# Placing a germanium plane for a 2.5 meV valley splitting

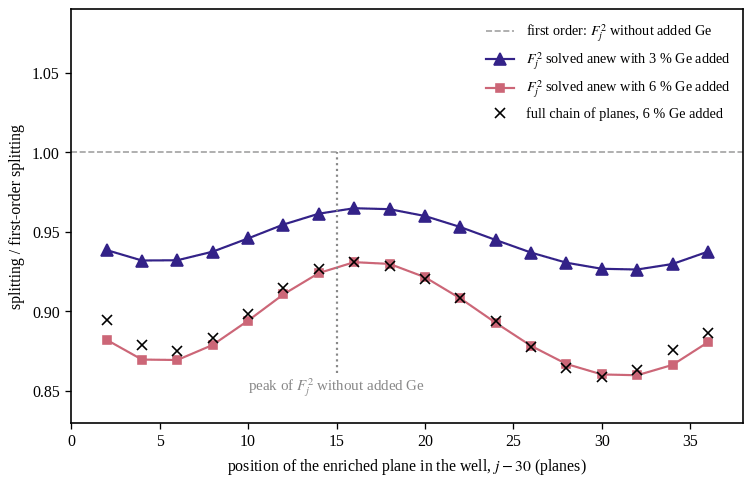

**The need.** A silicon well, 40 atomic planes wide between Si–Ge barriers, must have a valley splitting of at least 2.5 meV. One plane of the well will be enriched with Ge. Growth may put it up to four planes early or late. Choose plane 12 or plane 16 as the target, and an added Ge fraction of at most 6 %.

The splitting is to be met within a model: a chain of planes with one orbital each, in a field of 5 MV/m. Fuller models scale the coupling down, so the energies below are not predictions for a real device.

**1. The dashed line: a first budget.** A sharp plane couples the two valleys in proportion to the electron's weight on it, $F_j^2$. If the added Ge leaves the electron's state unchanged, the splitting is

$$\Delta_1 = 2\,(0.61\ \text{eV})\,x\,F_j^2,$$

where $x$ is the added Ge fraction and $F_j^2$ is taken without added Ge. For $x = 0.06$:

| Plane | 8 | 12 | 16 | 20 |
|---|---|---|---|---|
| $\Delta_1$ (meV) | 2.40 | 3.16 | 3.32 | 2.94 |

Every plotted point lies below the dashed line, so here $\Delta_1$ is a ceiling. Target 12 can land on plane 8, where even the ceiling is too low. That leaves target 16, with landings from 12 to 20. The weight peaks at the dotted line and falls away on both sides, so the ends of this range need checking.

**2. The dark blue curve: the state responds.** Ge repels the electron, which draws back from the enriched plane. Compare the curve near the dotted line with its two dips. The fractional loss is smallest close to where the electron's weight is largest.

The reason lies in the higher levels of the well. To draw back, the ground state must mix with them, and a level can contribute only if it has amplitude on the enriched plane. The first excited state, the nearest in energy, has a node near the middle of the well and a lobe on either side. A plane near the node therefore gets little response from it, while a plane under a lobe gets much more. The target region offers both a large weight and a small correction.

**3. The salmon curve: the price of more Ge.** At plane 20, measure how far each coloured curve lies below the dashed line. Doubling the Ge roughly doubles the fractional loss, so the splitting grows more slowly than the Ge fraction.

This decides whether the Ge can be trimmed. First order asks for $6\,\% \times 2.5/2.94 = 5.1\,\%$ at plane 20. Interpolating between the two curves at that composition gives a factor of about 0.93, and the splitting is only

$$2.5 \times 0.93 \approx 2.3\ \text{meV}.$$

The trimmed recipe fails. Repeating the interpolation at 5.5 % brings the splitting to about 2.5 meV, with nothing to spare. Take 6 %.

**4. The crosses: both valleys at once.** The coloured curves follow a smooth envelope for one valley. The crosses come from the full chain, which contains both valleys and their coupling. Follow them from plane 12 to plane 20: they stay within about half a per cent of the salmon curve. Near the left edge of the well the gap is wider, so a design there would lean more heavily on the full calculation.

Now read the crosses at the two ends of the landing range and multiply by the budget:

- Plane 12: $3.16\ \text{meV} \times \text{cross height} \approx 2.9\ \text{meV}$
- Plane 20: $2.94\ \text{meV} \times \text{cross height} \approx 2.7\ \text{meV}$

The late landing sets the limit.

**The choice.** Aim for **plane 16 with 6 % added Ge**. The worst allowed landing gives about 2.7 meV, a margin of 0.2 meV, or 8 % of the need. First order would have promised 0.44 meV, so the electron's retreat uses up about half of the apparent margin.

The same reserve can be stated as composition: at plane 20 the Ge fraction may fall short by about half a percentage point before the splitting reaches 2.5 meV. This margin covers a misplaced but sharp and uniform plane; random scatter of the Ge atoms would need an allowance of its own.

Cost: a run of the calculation behind this took 0.04 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
